\section*{The edge-to-centre density ratio at variable ion mobility}

A global model needs the ion flux to the walls in terms of the central density $n_0$. We take ions to enter the sheath at the Bohm speed $u_B$, so this flux is $n_s u_B = h_L n_0 u_B$, where $n_s$ is the density at the sheath edge and $h_L = n_s/n_0$. We derive $h_L$ twice for a slab in which the ion drift grows as the square root of the electric field. At each prompt, write down your answer before reading on.

\subsection*{The model}

A steady, quasineutral plasma fills the slab $-L/2 \le x \le L/2$, so $L$ is the full gap; the sheaths are given zero thickness. There is one species of positive ion, of mass $M$ and charge $e$, and electrons and ions share the density $n(x)$. The plasma is symmetric about $x=0$. We work in the half $x \ge 0$, where the field $E$ and the ion drift $u_i$ point towards the wall and count as positive.

Ions are created with a uniform ionisation frequency $\nu$ per electron and are not lost in the volume. Their flux $\Gamma = n u_i$ obeys
\begin{equation}\label{eq:cont}
\frac{d\Gamma}{dx} = \nu n .
\end{equation}
The electrons have a uniform temperature $T_e$, expressed in volts, and follow the Boltzmann relation $n = n_0 \exp(\phi/T_e)$, with the potential $\phi$ zero at the centre. Hence
\begin{equation}\label{eq:boltz}
E = -\frac{d\phi}{dx} = -\frac{T_e}{n}\frac{dn}{dx} .
\end{equation}
The ions have a constant mean free path $\lambda_i$, and their drift is taken to follow the local field according to
\begin{equation}\label{eq:drift}
u_i = \left(\frac{2 e \lambda_i E}{\pi M}\right)^{1/2} .
\end{equation}
The mobility $u_i/E = 2e\lambda_i/(\pi M u_i)$ thus varies with the drift speed. With the abbreviations
\begin{equation}\label{eq:defs}
u_B = \left(\frac{e T_e}{M}\right)^{1/2}, \qquad a = \frac{2\lambda_i}{\pi},
\end{equation}
squaring \eqref{eq:drift} and inserting \eqref{eq:boltz} gives
\begin{equation}\label{eq:mom}
u_i^2 = -\,a u_B^2\,\frac{1}{n}\frac{dn}{dx} .
\end{equation}
Both routes start from \eqref{eq:cont} and \eqref{eq:mom}, with $n(0)=n_0$ and $u_i(0)=0$.

\paragraph{Predict.} Two first-order equations already have two conditions at the centre. Which quantity can a further condition at the wall determine, $n_0$ or $\nu$?

\paragraph{Answer.} Multiplying $n$ and $\Gamma$ by the same constant leaves both equations unchanged. A wall condition that prescribes zero density or a given speed therefore leaves $n_0$ free. It fixes $\nu$, which is an eigenvalue of the problem.

\subsection*{Route 1: a first integral for density and flux}

The plan is to eliminate the position and find the curve that the solution traces in the plane of $n$ and $\Gamma$. Multiplying \eqref{eq:mom} by $n^2$ gives
\begin{equation}\label{eq:flux}
\Gamma^2 = -\,a u_B^2\, n\,\frac{dn}{dx} .
\end{equation}
By \eqref{eq:cont}, $\Gamma$ increases with $x$ wherever $n>0$, so it can replace $x$ as the independent variable.

\paragraph{Predict.} Divide $dn/dx$ by $d\Gamma/dx$. Which powers of $n$ and $\Gamma$ will appear after integration?

\paragraph{Answer.} The quotient is
\begin{equation}\label{eq:phase}
\frac{dn}{d\Gamma} = -\frac{\Gamma^2}{\nu a u_B^2\, n^2} .
\end{equation}
Separation leaves $n^2\,dn$ on one side and $\Gamma^2\,d\Gamma$ on the other, so both integrate to cubes. Starting from $n=n_0$, $\Gamma=0$, we find $n^3 + \Gamma^3/(\nu a u_B^2) = n_0^3$, or
\begin{equation}\label{eq:cubic}
\left(\frac{n}{n_0}\right)^3 + \left(\frac{\Gamma}{\Gamma_m}\right)^3 = 1,
\qquad \Gamma_m = n_0 \left(\nu a u_B^2\right)^{1/3} .
\end{equation}
It is convenient to name the speed and the length that this relation introduces:
\begin{equation}\label{eq:scales}
u_* = \left(\nu a u_B^2\right)^{1/3}, \qquad \ell = \frac{u_*}{\nu},
\qquad\text{so that}\qquad \ell u_*^2 = a u_B^2 .
\end{equation}

\paragraph{Predict.} Suppose the edge density is a small fraction of $n_0$. Does the flux at the wall depend strongly on that fraction?

\paragraph{Answer.} It does not. By \eqref{eq:cubic}, $\Gamma = \Gamma_m [1-(n/n_0)^3]^{1/3}$, which differs from its maximum $\Gamma_m$ at third order in $n/n_0$. Route 1 therefore closes the problem by setting $n=0$ and $\Gamma=\Gamma_m$ at $x=L/2$.

To restore the position, put $g = \Gamma/\Gamma_m$. Equations \eqref{eq:cont} and \eqref{eq:cubic} give $\ell\,dg/dx = (1-g^3)^{1/3}$, and so
\begin{equation}\label{eq:xg}
\frac{x}{\ell} = \int_0^{g} \frac{ds}{(1-s^3)^{1/3}} .
\end{equation}
The wall lies at $g=1$. The substitution $t=s^3$ turns the integral into a beta function, and Euler's reflection formula, $B(q,1-q)=\pi/\sin(\pi q)$ for $0<q<1$, evaluates it:
\begin{equation}\label{eq:J}
\frac{L}{2\ell} = J = \frac13 \int_0^1 t^{-2/3}(1-t)^{-1/3}\,dt
= \frac13 B\!\left(\frac13,\frac23\right) = \frac{2\pi}{3\sqrt3} .
\end{equation}

\paragraph{Predict.} Use \eqref{eq:scales} to find how $\Gamma_m$ scales with $\lambda_i/L$.

\paragraph{Answer.} Since $\ell = L/(2J)$, we have $u_*^2/u_B^2 = a/\ell = 2Ja/L$. The flux $\Gamma_m = n_0 u_*$ scales as $(\lambda_i/L)^{1/2}$. We now identify it with the flux $n_s u_B$ that enters the sheath, and write $h_0$ for the resulting value of $h_L$:
\begin{equation}\label{eq:h0}
h_0 = \frac{\Gamma_m}{n_0 u_B}
= \left(\frac{2}{L}\cdot\frac{2\pi}{3\sqrt3}\cdot\frac{2\lambda_i}{\pi}\right)^{1/2}
= \left(\frac{8\lambda_i}{3\sqrt3\,L}\right)^{1/2} .
\end{equation}
The supposition of a small edge density is consistent with this result when $\lambda_i \ll L$. The eigenvalue follows as $\nu = u_*/\ell = 2J h_0 u_B/L$. Integrating \eqref{eq:cont} over the half slab gives $\nu \bar n L/2 = \Gamma_m$, so the mean density $\bar n$ is $n_0/J$, or 0.827 times the central density.

\subsection*{Route 2: an equation for the drift speed}

Return to \eqref{eq:cont} and \eqref{eq:mom}. This time we eliminate the density, solve for the speed as a function of position, and stop where the ions reach $u_B$. Expanding the derivative of $n u_i$ and dividing by $n$ gives
\begin{equation}\label{eq:expand}
\frac{du_i}{dx} + \frac{u_i}{n}\frac{dn}{dx} = \nu .
\end{equation}

\paragraph{Predict.} Remove the density with \eqref{eq:mom}. Does the falling density make the speed rise faster or more slowly than $\nu x$?

\paragraph{Answer.} It rises faster, because the second term of \eqref{eq:expand} is negative:
\begin{equation}\label{eq:speed}
\frac{du_i}{dx} = \nu + \frac{u_i^3}{a u_B^2} .
\end{equation}
The two terms on the right are equal at $u_i = (\nu a u_B^2)^{1/3}$, so this equation leads by itself to the scales defined in \eqref{eq:scales}. With $w = u_i/u_*$ and $\xi = x/\ell$ it becomes
\begin{equation}\label{eq:w}
\frac{dw}{d\xi} = 1 + w^3, \qquad w(0)=0 .
\end{equation}
Separate the variables and use the partial fractions
\begin{equation}\label{eq:pf}
\frac{1}{1+w^3} = \frac13\left[\frac{1}{1+w} + \frac{2-w}{w^2-w+1}\right] .
\end{equation}
Writing $2-w = \frac32 - \frac12(2w-1)$ splits the last fraction into parts that integrate to an arctangent and a logarithm. The solution is $\xi = F(w)$, with
\begin{equation}\label{eq:F}
F(w) = \frac16 \ln\frac{(1+w)^2}{w^2-w+1}
+ \frac{1}{\sqrt3}\left[\arctan\frac{2w-1}{\sqrt3} + \frac{\pi}{6}\right] ,
\end{equation}
where the constant makes $F(0)=0$.

\paragraph{Predict.} Does it take an infinite distance for $w$ to become infinite?

\paragraph{Answer.} No. As $w \to \infty$ the logarithm tends to zero and the arctangent to $\pi/2$, so
\begin{equation}\label{eq:Finf}
F(\infty) = \frac{1}{\sqrt3}\left(\frac{\pi}{2} + \frac{\pi}{6}\right) = \frac{2\pi}{3\sqrt3} .
\end{equation}

The density now follows from the speed. In scaled form \eqref{eq:mom} reads $d\ln n/d\xi = -w^2$. Dividing by \eqref{eq:w} gives $d\ln n/dw = -w^2/(1+w^3)$, and integration from the centre yields
\begin{equation}\label{eq:param}
\frac{n}{n_0} = \frac{1}{(1+w^3)^{1/3}}, \qquad
\frac{\Gamma}{n_0 u_*} = \frac{w}{(1+w^3)^{1/3}} .
\end{equation}
The cubes of these two expressions add to one, which proves the profile relation \eqref{eq:cubic} a second time.

Now impose $u_i = u_B$ at $x = L/2$. With $\varepsilon = u_*/u_B$, the edge lies at $w = 1/\varepsilon$, and $\ell = a/\varepsilon^2$. The edge condition $L/(2\ell) = F(1/\varepsilon)$ and the density \eqref{eq:param} become
\begin{equation}\label{eq:edge}
\varepsilon^2 = \frac{2a}{L}\,F\!\left(\frac{1}{\varepsilon}\right), \qquad
h_L = \frac{\varepsilon}{(1+\varepsilon^3)^{1/3}} .
\end{equation}
As $\varepsilon$ increases from zero, the left side of the first equation rises from zero without bound while the right side falls, so there is a single positive root. It fixes the eigenvalue $\nu = \varepsilon^3 u_B/a$.

\paragraph{Predict.} Is $h_L$ from \eqref{eq:edge} larger or smaller than $h_0$, and what happens as $\lambda_i/L \to 0$?

\paragraph{Answer.} It is smaller, and the ratio tends to one. To prove this, bound the part of the integral that lies beyond the edge:
\begin{equation}\label{eq:tail}
0 < F(\infty) - F\!\left(\frac{1}{\varepsilon}\right)
= \int_{1/\varepsilon}^{\infty} \frac{dw}{1+w^3}
< \int_{1/\varepsilon}^{\infty} \frac{dw}{w^3} = \frac{\varepsilon^2}{2} .
\end{equation}
Multiply by $2a/L$. From \eqref{eq:Finf}, $2aF(\infty)/L = 8\lambda_i/(3\sqrt3\,L)$, which is the quantity called $h_0^2$ above. Thus $0 < h_0^2 - \varepsilon^2 < (a/L)\,\varepsilon^2$, which places $\varepsilon$ between $h_0(1+a/L)^{-1/2}$ and $h_0$. Inserting these limits in the second equation of \eqref{eq:edge} gives
\begin{equation}\label{eq:bound}
\left(1+\frac{2\lambda_i}{\pi L}\right)^{-1/2}\left(1+h_0^3\right)^{-1/3}
< \frac{h_L}{h_0} < 1 .
\end{equation}
The lower bound tends to one as $\lambda_i/L \to 0$. Route 2 therefore also arrives at
\begin{equation}\label{eq:result}
h_L \simeq \left(\frac{8\lambda_i}{3\sqrt3\,L}\right)^{1/2}, \qquad \lambda_i \ll L .
\end{equation}

\subsection*{A model xenon discharge}

Take Xe$^+$ ions of mass 131.3 amu in xenon process gas at a pressure $p$ of 20 mTorr, with a gap of 12 cm. The model has three assumed parameters: a gas temperature $T_g$ of 300 K, a constant ion--atom cross-section $\sigma$ of 1 nm$^2$, and an electron temperature of 2 V. The numbers below belong to this model.

For an ideal gas, $\lambda_i = k_B T_g/(p\sigma)$, which is 1.55 mm, so $\lambda_i/L$ is 0.0129. Route 1 gives 0.1412 for the density ratio. In Route 2 the root $\varepsilon$ of \eqref{eq:edge} is 0.1406, and $h_L$ is 0.1405. This lies 0.501\,\% below $h_0$, within the 0.503\,\% that \eqref{eq:bound} allows. The Bohm speed is 1.21 km/s, and the ionisation frequency needed for a steady state is 3.41 ms$^{-1}$. With $\ell$ equal to 5.00 cm, equations \eqref{eq:F} and \eqref{eq:param} give the profile below; the last row is the sheath edge.

\begin{center}
\begin{tabular}{cccc}
\hline
$w$ & $x$ (cm) & $n/n_0$ & $\Gamma/\Gamma_m$ \\
\hline
0 & 0 & 1 & 0 \\
1/2 & 2.43 & 0.961 & 0.481 \\
1 & 4.18 & 0.794 & 0.794 \\
2 & 5.45 & 0.481 & 0.961 \\
7.11 & 6 & 0.140 & 0.999 \\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} The pressure is quadrupled at fixed $T_g$ and $\sigma$, and the electron temperature changes as well. What happens to $h_0$?

\paragraph{Answer.} It is halved, to 0.0706. Neither $T_e$ nor $M$ appears in \eqref{eq:h0} or \eqref{eq:edge}, so the density ratio is a function of $\lambda_i/L$ alone, and $h_0 \propto (pL)^{-1/2}$.

The two routes merge into one square-root law at small $\lambda_i/L$ and separate as the mean free path approaches the gap, where $h_0$ eventually exceeds one while the Route 2 ratio stays below one. The figure shows $h_0$ from \eqref{eq:h0}, $h_L$ from \eqref{eq:edge} and the lower bound on $h_L$ from \eqref{eq:bound} against $\lambda_i/L$, with the drift law \eqref{eq:drift} kept throughout. The vertical line marks the xenon model at 20 mTorr, where $\lambda_i/L$ is 0.0129 and the routes differ by only 0.50\,\%.

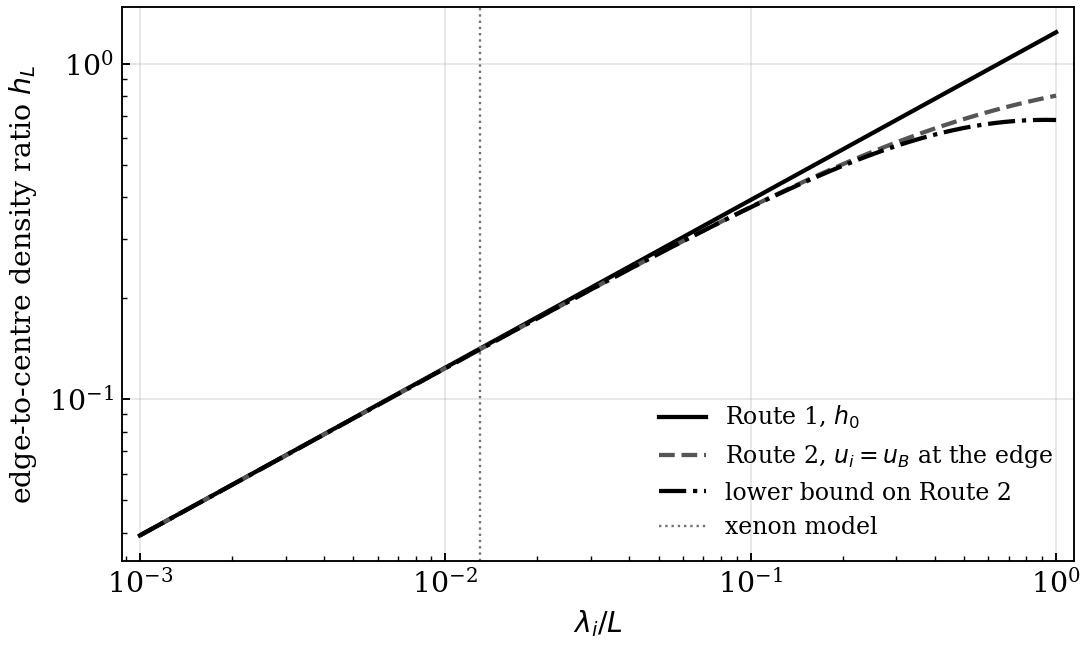

\subsection*{What each route assumes}

\paragraph{Predict.} At which step does each route use $\lambda_i \ll L$? Does the cubic profile relation need it?

\paragraph{Both routes.} They assume a steady, symmetric, quasineutral slab with sheaths of zero thickness, one ion species, no volume loss, Boltzmann electrons, and uniform $T_e$, $\nu$ and $\lambda_i$. They apply the drift law \eqref{eq:drift} at every point from centre to edge, so the ion momentum balance has no term for inertia or ion pressure. From these premises the cubic relation \eqref{eq:cubic} follows with no wall condition and no further restriction on $\lambda_i/L$.

\paragraph{Route 1.} It uses the flux as a coordinate, extends the profile to $n=0$ at the wall, and equates the limiting flux $\Gamma_m$ to $n_s u_B$. The condition $\lambda_i \ll L$ enters with this closure, which presupposes $n_s \ll n_0$. The value $h_0$ is thus obtained from a flux, and the Bohm speed converts it into a density ratio.

\paragraph{Route 2.} It requires $n>0$ up to the edge, in order to divide by $n$, and ends the plasma where $u_i = u_B$. Equation \eqref{eq:speed} is regular at that speed, so the Bohm condition is a separate premise. Here $h_L$ is read directly from the density profile, and $\lambda_i \ll L$ enters in the last step, from \eqref{eq:bound} to \eqref{eq:result}. The bound \eqref{eq:bound} measures the difference between the two edge conditions under the drift law that both routes share.